# Area loading of TEOS oxide on shallow trenches: response to one change

## Question

An oxide film grows from tetraethoxysilane (TEOS) on two wafers under identical gas conditions. One wafer is blanket. The other carries parallel trenches over its whole face, with area factor $A=$ 2. The film on the trenched wafer grows more slowly.

One condition is now changed at a time:

1. the diffusion layer becomes twice as thick;
2. the total pressure is halved;
3. the temperature rises from 1000 K to 1030 K;
4. the trenches become twice as deep at the same pitch and width;
5. the TEOS concentration above the diffusion layer is doubled.

**Task.** For each change, predict whether the pattern-to-blanket growth ratio rises, falls or stays. Bound the size of the effect by reasoning, then calculate it.

## Premises and conventions

- Growth rate $G$: film thickness per time, measured normal to the local surface. All rates are initial rates, before the film alters the trench shape.
- Area factor $A$: true surface area divided by projected wafer area. Blanket: $A=1$.
- Steady state, dilute TEOS, no reaction in the gas. TEOS diffuses through a layer of thickness $d$ with diffusivity $D$.
- Concentration is $c_0$ at the top of the layer and $c_s$ at the wafer. The pattern is uniform and its pitch is small enough that $c_s$ has no lateral variation.
- Deposition is first order, with the same rate constant $k$ on every face: $G=v\,k\,c_s$, where $v$ is the film volume per TEOS molecule deposited.
- Features are reaction-limited: the concentration inside a trench equals $c_s$.
- Damköhler number: $\mathrm{Da}=kd/D$, defined with the flat-surface $k$.

**Geometry.** Pitch $P=$ 600 nm, depth $H=$ 300 nm, width $w=$ 300 nm. Each period adds two sidewalls to the flat area, so

$$A=1+\frac{2H}{P} ,$$

which gives $A=$ 2.

**Model parameters.** Assumed values: $k=$ 20 cm/s, $D=$ 100 cm$^2$/s, $d=$ 1 cm. They give $\mathrm{Da}=$ 0.200. All numerical results below belong to this model.

## The result used

Per projected area, the supply through the layer equals the consumption on the true surface:

$$\frac{D}{d}\,(c_0-c_s)=A\,k\,c_s
\quad\Rightarrow\quad
c_s=\frac{c_0}{1+A\,\mathrm{Da}} .$$

The blanket wafer has $A=1$. Dividing the two growth rates cancels $v$, $k$ and $c_0$:

$$\boxed{R=\frac{G_\text{pattern}}{G_\text{blanket}}=\frac{1+\mathrm{Da}}{1+A\,\mathrm{Da}}}$$

The **loading loss** $L=1-R$ is easier to reason with:

$$L=\frac{(A-1)\,\mathrm{Da}}{1+A\,\mathrm{Da}} .$$

Starting point: $R=$ 0.857, $L=$ 0.143.

**Limits.** $\mathrm{Da}\to0$: supply is no constraint, $R\to1$. $\mathrm{Da}\to\infty$: a fixed supply is spread over $A$ times the area, $R\to1/A$.

## Check of the reaction-limited premise

Let $D_f$ be the effective diffusivity inside a trench, assumed to be 0.3 cm$^2$/s and held fixed in all five changes. The flux through any trench cross-section feeds the surface below it. That surface consumes at most $k c_s(2H+w)$ per unit trench length. The concentration gradient is therefore at most $k c_s(2H+w)/(wD_f)$, and over the depth $H$ the relative drop obeys

$$\varepsilon\le\frac{kH(2H+w)}{wD_f} .$$

- Starting trench: bound 0.00600.
- Hotter wafer, with the larger $k$ of change 3: bound 0.0118.
- Deeper trench of change 4: bound 0.0200.

The other changes leave this bound at its starting value. The calculation sets $\varepsilon=0$.

## First pass: reasoning

### Two rules for a change in Da

Let $\mathrm{Da}$ be multiplied by $s$ at fixed $A$.

**Rule 1.** The loss is multiplied by

$$\frac{L(s\,\mathrm{Da})}{L(\mathrm{Da})}=\frac{s\,(1+A\,\mathrm{Da})}{1+s\,A\,\mathrm{Da}} ,$$

which lies between 1 and $s$. The loss follows $\mathrm{Da}$ in sign but changes by a smaller factor. Reason: $L=(A-1)\,\mathrm{Da}\,c_s/c_0$ with $c_s$ taken at the patterned wafer, and this $c_s$ falls as $\mathrm{Da}$ rises.

**Rule 2.** The slope on a logarithmic scale is

$$\frac{dL}{d\ln\mathrm{Da}}=\frac{(A-1)\,\mathrm{Da}}{(1+A\,\mathrm{Da})^2}\le\frac{1-1/A}{4} .$$

The bound follows from $(1+y)^2\ge4y$ with $y=A\,\mathrm{Da}$. Equality holds at $\mathrm{Da}=1/A$. Hence $L$, and with it $R$, moves by at most $\frac{1-1/A}{4}\,|\ln s|$. For the starting trench the prefactor is 0.125.

### Change 1: layer twice as thick

- $\mathrm{Da}\propto d$, so $s=$ 2.
- Sign: supply becomes harder, and the wafer with the larger demand suffers more. $R$ falls.
- Size: the loss less than doubles. By the second rule, $R$ falls by at most 0.0866.

### Change 2: pressure halved

- Held fixed: temperature, TEOS mole fraction, $d$ and $k$.
- For a dilute gas at fixed temperature $D\propto1/p$, so $D$ doubles and $s=$ 0.5.
- Sign: supply becomes easier. $R$ rises.
- Size: the loss shrinks, but stays above half its starting value.
- The ideal-gas law also halves $c_0$. This lowers both growth rates and cancels from $R$.

### Change 3: hotter wafer and gas

- Held fixed: pressure, TEOS mole fraction and $d$. The layer and the wafer share the temperature $T$.
- Assumed laws: $k\propto e^{-E/k_BT}$ with assumed $E=$ 2 eV, and $D\propto T^{n}$ with assumed $n=$ 1.75.
- Two effects compete. A larger $k$ raises $\mathrm{Da}$; a larger $D$ lowers it. Their logarithmic slopes decide:

$$\frac{d\ln\mathrm{Da}}{d\ln T}=\frac{E}{k_BT}-n .$$

- At 1000 K the first term is 23.2, larger than $n$. It is still larger than $n$ at 1030 K. $\mathrm{Da}$ rises throughout the step.
- Sign: $R$ falls.
- Size: the slope decreases with $T$, so its starting value gives an upper bound, $s<$ 1.89. The loss grows by less than this factor.

### Change 4: trenches twice as deep

- $\mathrm{Da}$ stays. The added area $A-1$ is proportional to $H$ and doubles, so the new area factor is $A'=A+(A-1)=$ 3.
- Sign: more surface shares the supply. $R$ falls.
- Size: the numerator of $L$ doubles and the denominator grows, so the loss less than doubles.
- Comparison with change 1: both changes double the numerator. The denominators differ, with $A+A=A'+1$ in the first:

$$L_1=\frac{2(A-1)\mathrm{Da}}{1+(A'+1)\,\mathrm{Da}},\qquad
L_4=\frac{2(A-1)\mathrm{Da}}{1+A'\,\mathrm{Da}} .$$

The second denominator is smaller. Doubling the depth therefore costs more than doubling the layer, for every $A>1$ and $\mathrm{Da}>0$ within the premises.

### Change 5: TEOS concentration doubled

- First-order kinetics leaves $k$ independent of $c_0$. $\mathrm{Da}$ and $A$ stay.
- Sign: none. $R$ stays.
- Both growth rates double. A richer gas supplies more, but the surface demands more in the same proportion.

## Second pass: calculation

**Change 1.** $\mathrm{Da}=$ 0.400 and $R_1=$ 0.778, a fall of 0.0794, within the predicted bound of 0.0866.

**Change 2.** $\mathrm{Da}=$ 0.100 and $R_2=$ 0.917. The loss is multiplied by 0.583, between one half and one as predicted.

**Change 3.** The rate constant is multiplied by

$$\exp\!\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right],$$

which is 1.97. The diffusivity is multiplied by $(T_1/T_0)^n$, which is 1.05. Their quotient is $s=$ 1.87. Hence $\mathrm{Da}=$ 0.373 and $R_3=$ 0.786.

**Change 4.** With $A'=$ 3 and the starting $\mathrm{Da}$, $R_4=$ 0.750. This is below $R_1$, as the comparison of denominators requires.

Both curves fall steadily as $\mathrm{Da}$ grows, from near 1 towards their limits $1/A$. They show the growth ratio $R$ against $\mathrm{Da}$ at the fixed area factors $A=$ 2 and $A'=$ 3, with the starting $\mathrm{Da}=$ 0.200 and the doubled value of change 1 marked. Moving to the lower curve at the starting $\mathrm{Da}$ reduces $R$ more than following the upper curve to the second mark.

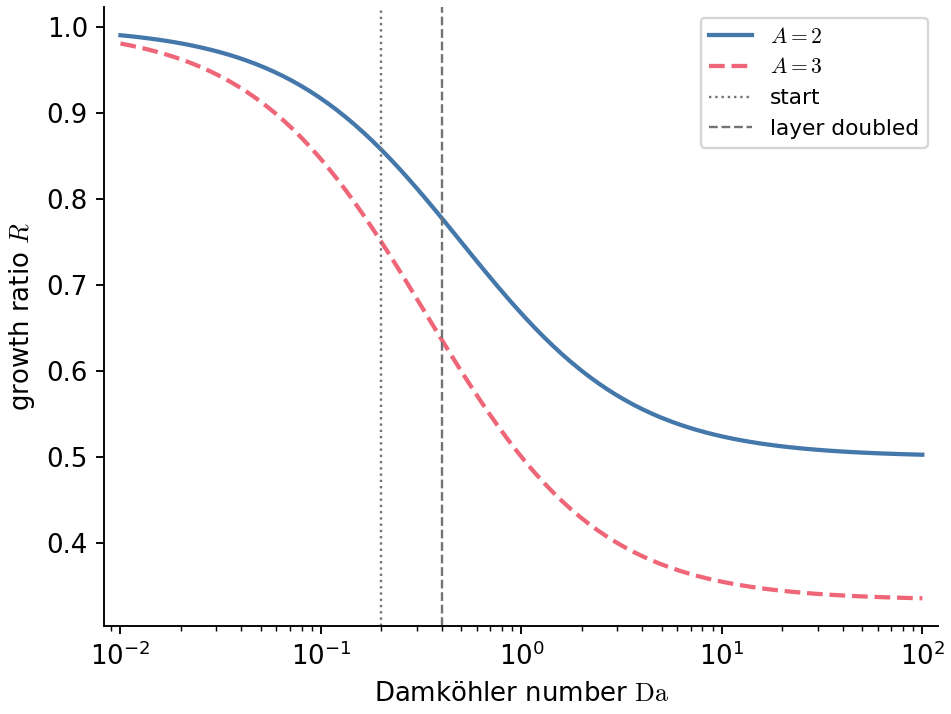

**Change 5.** $R_5=R_0=$ 0.857.

The absolute rates follow from

$$G_\text{blanket}\propto\frac{k\,c_0}{1+\mathrm{Da}},\qquad
G_\text{pattern}\propto\frac{k\,c_0}{1+A\,\mathrm{Da}} .$$

In change 3 the ideal-gas law gives $c_0\propto1/T$. The last two columns list each growth rate relative to its own starting value.

| Condition | Da | $A$ | $R$ | $L$ | Blanket rate | Pattern rate |
|---|---|---|---|---|---|---|
| Start | 0.200 | 2 | 0.857 | 0.143 | 1 | 1 |
| 1. Layer doubled | 0.400 | 2 | 0.778 | 0.222 | 0.857 | 0.778 |
| 2. Pressure halved | 0.100 | 2 | 0.917 | 0.0833 | 0.545 | 0.583 |
| 3. Hotter | 0.373 | 2 | 0.786 | 0.214 | 1.67 | 1.53 |
| 4. Deeper trenches | 0.200 | 3 | 0.750 | 0.250 | 1 | 0.875 |
| 5. TEOS doubled | 0.200 | 2 | 0.857 | 0.143 | 2 | 2 |

## Reading the table

**Ratio and rate are separate responses.** Halving the pressure raises $R$ while both wafers grow more slowly. Heating lowers $R$ while both wafers grow faster.

**When only $A$ changes, thickness and consumption move in opposite directions.** TEOS uptake per projected area, relative to blanket, is

$$A R=\frac{A(1+\mathrm{Da})}{1+A\,\mathrm{Da}},\qquad
\frac{\partial(AR)}{\partial A}=\frac{1+\mathrm{Da}}{(1+A\,\mathrm{Da})^2}>0 .$$

Deepening the trenches raises this uptake from 1.71 to 2.25, although the film on each face grows more slowly.

## Reverse question

**How thin must the layer be for a loss of 0.05 at the starting area factor?** All other parameters keep their starting values.

*Reasoning.* The loss must shrink, so $d$ must shrink. By rule 1 the loss shrinks by a smaller factor than $\mathrm{Da}$. Scaling $d$ in proportion to the loss gives 3.50 mm, which is too thick.

*Calculation.* Solve the loss formula for $\mathrm{Da}$, with $L<(A-1)/A$:

$$\mathrm{Da}=\frac{L}{A-1-A L},\qquad d=\frac{D}{k}\,\mathrm{Da} .$$

The result is $\mathrm{Da}=$ 0.0556 and $d=$ 2.78 mm, thinner than the proportional estimate.

## Answer in brief

- Thicker layer: $R$ falls.
- Lower pressure at fixed $d$: $R$ rises.
- Higher temperature with the assumed $E$ and $n$: $R$ falls.
- Deeper trenches: $R$ falls, and by more than for the same factor in $d$.
- More TEOS: $R$ stays.